# Characteristic energy for power-law collision frequencies

## Statement

Electrons of mass $m$ and charge $-e$ drift through a cold gas of atoms of mass $M$ in a constant, uniform electric field of magnitude $E$. Let $u=mv^2/2$ be the kinetic energy of an electron of speed $v$, and let the momentum-transfer collision frequency be

$$\nu(u)=\nu_1\left(\frac{u}{u_1}\right)^{(s-1)/2},\qquad 0<s<6,$$

where $\nu_1$ is its value at a reference energy $u_1$. Under the premises below, the isotropic part of the velocity distribution is

$$F_0\propto \exp\left[-\left(\frac{u}{a}\right)^s\right],\qquad a^s=\frac{s\,u_1^{\,s-1}M e^2E^2}{3m^2\nu_1^2}. \tag{1}$$

The characteristic energy, formed from the mobility $\mu$ and the coefficient $D$ of diffusion perpendicular to the field, is

$$\frac{eD}{\mu}=\frac{a}{s}\,\frac{\Gamma(3/s-1/2)}{\Gamma(2/s+1/2)}. \tag{2}$$

The mean energy is

$$\langle u\rangle=a\,\frac{\Gamma(5/(2s))}{\Gamma(3/(2s))}. \tag{3}$$

For $s=1$, $eD/\mu$ equals two thirds of the mean energy. For $s=2$ it is 1.14 times two thirds of the mean energy.

## Premises and conventions

1. The gas atoms are at rest before each collision, and all collisions are elastic. Electrons are neither created nor lost, and they do not collide with one another.
2. The mass ratio $m/M$ is small. Momentum relaxation is taken to zeroth order in $m/M$ and energy loss to first order.
3. The velocity distribution is truncated after its first two spherical harmonics (the two-term approximation).
4. The distribution over velocities is steady. Density gradients are perpendicular to the field and are kept to first order.
5. The $z$ axis points along the force on an electron, whose acceleration is $g=eE/m$. The mobility is positive: $\mu=w/E$, where $w$ is the drift speed along $z$.
6. The energies $u$, $a$ and $eD/\mu$ are energies in the ordinary sense. Expressed in electronvolts, $eD/\mu$ has the same numerical value as $D/\mu$ in volts.

With gas density $N$ and differential cross section $d\sigma$ for deflection by an angle $\chi$, the momentum-transfer frequency is

$$\nu=Nv\int(1-\cos\chi)\,d\sigma .$$

## Proof

### Step 1: relaxation of the directed part

In a uniform electron gas of density $n$, write

$$f=n\left[F_0(v)+F_1(v)\cos\theta\right],\qquad 4\pi\int_0^\infty v^2F_0\,dv=1,$$

where $\theta$ is the angle between the velocity and the $z$ axis.

To zeroth order in $m/M$, a collision changes the direction of the velocity but not its magnitude. If the direction before the collision makes an angle $\theta$ with the axis, the cosine after a deflection $\chi$ is

$$\cos\theta'=\cos\chi\cos\theta+\sin\chi\sin\theta\cos\varphi .$$

Its average over the azimuth $\varphi$ is $\cos\chi\cos\theta$. Scattering out of a direction and scattering into it therefore combine to change $F_1\cos\theta$ at the rate

$$-Nv\int(1-\cos\chi)\,d\sigma\;F_1\cos\theta=-\nu F_1\cos\theta .$$

The field term of the Boltzmann equation is $g\,\partial f/\partial v_z$. Acting on $F_0$, it gives $gF_0'\cos\theta$, where the prime denotes $d/dv$. Acting on $F_1\cos\theta$, which is odd in $v_z$, it gives an even function and so contributes nothing proportional to $\cos\theta$. The terms proportional to $\cos\theta$ thus balance when

$$F_1=-\frac{g}{\nu}F_0'. \tag{4}$$

### Step 2: energy loss in a collision

Let an electron of momentum $p$ be deflected by $\chi$. To leading order the magnitude of its momentum is unchanged, so the squared momentum given to the atom is $2p^2(1-\cos\chi)$. The atom started at rest, and its recoil energy equals the electron's loss:

$$\Delta u=\frac{2p^2(1-\cos\chi)}{2M}=\frac{2m}{M}(1-\cos\chi)\,u .$$

Averaging over collisions gives the mean loss rate $(2m/M)\nu u$. Since $du=mv\,dv$, the corresponding mean change of speed is

$$\left\langle\frac{dv}{dt}\right\rangle=-\frac{m}{M}\nu v .$$

The mean square of the loss is of second order in $m/M$. It would produce diffusion in speed, which is absent at the order of premise 2.

### Step 3: balance on a sphere in velocity space

Consider the electrons whose speed is below $v$. Their number is steady, so the outward flow through the sphere of radius $v$ caused by the field equals the inward flow caused by collisions.

Per electron, the outward flow is

$$2\pi v^2g\int_0^\pi(F_0+F_1\cos\theta)\cos\theta\sin\theta\,d\theta=\frac{4\pi}{3}v^2gF_1 .$$

The inward flow is the speed loss of step 2 multiplied by the density on the sphere. The loss rate does not depend on direction, so the part $F_1\cos\theta$ integrates to zero and the flow is $4\pi v^2(m/M)\nu vF_0$. Equating the two flows gives

$$\frac{gF_1}{3}=\frac{m}{M}\nu vF_0 .$$

Insert (4), and divide by $F_0$:

$$\frac{d\ln F_0}{dv}=-\frac{3m\nu^2v}{Mg^2}.$$

Changing the variable with $du=mv\,dv$ and using $g=eE/m$ yields

$$\frac{d\ln F_0}{du}=-\frac{3\nu^2}{Mg^2}=-\frac{3m^2\nu^2}{Me^2E^2}. \tag{5}$$

### Step 4: the distribution

For the power law, $\nu^2=\nu_1^2(u/u_1)^{s-1}$. Integrating (5) from zero to $u$, which is possible because $s>0$, gives

$$\ln\frac{F_0(u)}{F_0(0)}=-\frac{3m^2\nu_1^2}{Me^2E^2}\,\frac{u^s}{s\,u_1^{\,s-1}}=-\left(\frac{u}{a}\right)^s .$$

This is (1), including the value of $a$.

### Step 5: mobility and diffusion coefficient

The drift speed is the average of $v\cos\theta$. The angular integral of $\cos^2\theta$ over the sphere is $4\pi/3$, so (4) gives

$$\mu=\frac{w}{E}=\frac{4\pi}{3E}\int_0^\infty v^3F_1\,dv=-\frac{4\pi e}{3m}\int_0^\infty\frac{v^3}{\nu}F_0'\,dv. \tag{6}$$

Now let the density vary along $x$, perpendicular to the field. To first order in the gradient, add a term $\phi_1(v)\,v_x/v$ to $f$. The terms of the Boltzmann equation proportional to $v_x/v$ require

$$v\frac{dn}{dx}F_0=-\nu\phi_1 .$$

The field acting on the new term, and the gradient acting on $F_1\cos\theta$, both produce terms proportional to $v_xv_z$. These are second-order harmonics, so they leave $F_0$ and $F_1$ unchanged at this order. The particle flux along $x$ is

$$\frac{4\pi}{3}\int_0^\infty v^3\phi_1\,dv=-D\frac{dn}{dx},\qquad D=\frac{4\pi}{3}\int_0^\infty\frac{v^4}{\nu}F_0\,dv. \tag{7}$$

### Step 6: the ratio as energy integrals

In (7), replace $v\,dv$ by $du/m$. In (6), replace $F_0'\,dv$ by $(dF_0/du)\,du$. The common factors cancel, and $v^3\propto u^{3/2}$, so

$$\frac{eD}{\mu}=-\frac{\displaystyle\int_0^\infty \frac{u^{3/2}}{\nu}F_0\,du}{\displaystyle\int_0^\infty \frac{u^{3/2}}{\nu}\frac{dF_0}{du}\,du}. \tag{8}$$

Set $x=u/a$. Since $u^{3/2}/\nu\propto x^{(4-s)/2}$ and

$$\frac{dF_0}{du}=-\frac{s}{a}x^{s-1}F_0,$$

equation (8) becomes

$$\frac{eD}{\mu}=\frac{a}{s}\,\frac{\displaystyle\int_0^\infty x^{(4-s)/2}e^{-x^s}\,dx}{\displaystyle\int_0^\infty x^{(s+2)/2}e^{-x^s}\,dx}. \tag{9}$$

For $p>0$, the substitution $t=x^s$ gives

$$\int_0^\infty x^{p-1}e^{-x^s}\,dx=\frac1s\,\Gamma\left(\frac ps\right). \tag{10}$$

The numerator of (9) has $p=(6-s)/2$, and the denominator has $p=(s+4)/2$. Dividing by $s$ turns these into the arguments $3/s-1/2$ and $2/s+1/2$, which proves (2). The condition $p>0$ in the numerator is $s<6$; for $s\ge6$ the diffusion integral diverges at zero energy.

### Step 7: the mean energy

The number of electrons per energy interval is proportional to $u^{1/2}F_0$, because $v^2dv\propto u^{1/2}du$. Hence

$$\langle u\rangle=a\,\frac{\int_0^\infty x^{3/2}e^{-x^s}\,dx}{\int_0^\infty x^{1/2}e^{-x^s}\,dx}.$$

Applying (10) with $p=5/2$ and $p=3/2$ proves (3).

## Special cases

Dividing (2) by two thirds of (3) gives a ratio that does not depend on the field:

$$\rho(s)=\frac{eD/\mu}{\tfrac23\langle u\rangle}=\frac{3}{2s}\,\frac{\Gamma(3/s-1/2)\,\Gamma(3/(2s))}{\Gamma(2/s+1/2)\,\Gamma(5/(2s))}.$$

| $s$ | $\nu$ varies as | $eD/(\mu a)$ | $\langle u\rangle/a$ | $\rho(s)$ |
|---|---|---|---|---|
| 1 | constant | 1 | 1.50 | 1 |
| 2 | $u^{1/2}$ | 0.564 | 0.740 | 1.14 |
| 3 | $u$ | 0.637 | 0.637 | 1.50 |

For $s=1$, both gamma functions in (2) are $\Gamma(5/2)$, so $eD/\mu=a$. Equation (3) gives $\langle u\rangle=3a/2$. The distribution is Maxwellian with temperature $a/k_B$, where $k_B$ is the Boltzmann constant.

For $s=2$, the collision frequency is proportional to speed, so the momentum-transfer cross section is constant. Equation (2) then reduces to $eD/\mu=a/\sqrt\pi$.

For $s=3$, the reflection formula gives $\Gamma(7/6)\Gamma(5/6)=\pi/3$. With $\Gamma(1/2)^2=\pi$, equations (2) and (3) coincide, so $eD/\mu=\langle u\rangle$ and $\rho=3/2$.

Step 6 gives the characteristic energy, which is plotted here against $s$ as its ratio $\rho(s)$ to two thirds of the mean energy; the ratio holds for any field. The curve touches $\rho=1$ at $s=1$ and lies above it on both sides over the plotted range, so two thirds of the mean energy underestimates $eD/\mu$ whether the collision frequency falls or rises with energy.

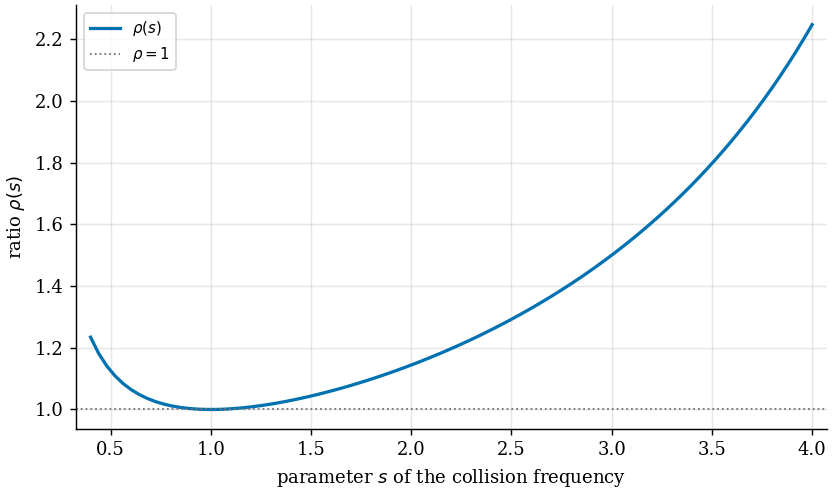

## Numerical illustration: a constant-frequency model of atomic hydrogen

Take a model process gas of atomic hydrogen with atomic mass 1.008 amu and density 10²² m⁻³, in a field of 100 V/m. The momentum-transfer rate constant $\nu/N$ is assumed to be 10⁻¹³ m³/s at every electron energy. The collision frequency is then constant, $s=1$, and equals 1.00 × 10⁹ s⁻¹. The results below belong to this model.

For constant $\nu$, integrating (6) by parts and using the normalization of $F_0$ gives $\mu=e/(m\nu)$. The drift speed is

$$w=\frac{eE}{m\nu},$$

which equals 1.76 × 10⁴ m/s. Equation (1) becomes

$$a=\frac{Me^2E^2}{3m^2\nu^2}=\frac{Mw^2}{3},$$

which equals 1.08 eV. The transport coefficients follow from $\mu=e/(m\nu)$ and $D=a/(m\nu)$:

- mobility: 176 m²/(V s)
- transverse diffusion coefficient: 189 m²/s
- characteristic energy $eD/\mu$: 1.08 eV
- mean energy $3a/2$: 1.62 eV

Energy conservation checks the scale $a$ independently of the diffusion calculation. The field supplies the power $eEw$ to each electron, 1.76 × 10⁶ eV/s. Collisions remove $(2m/M)\nu\langle u\rangle$, 1.76 × 10⁶ eV/s. The two agree because $\langle u\rangle=Mw^2/2$.

The size of the directed part follows from (4), which gives $F_1/F_0=mvw/a$. At the root-mean-square speed $\sqrt{3a/m}$ this ratio is $3\sqrt{m/M}$, or 0.0700, which is below one tenth. The model's characteristic energy is therefore **1.08 eV**, two thirds of its mean energy.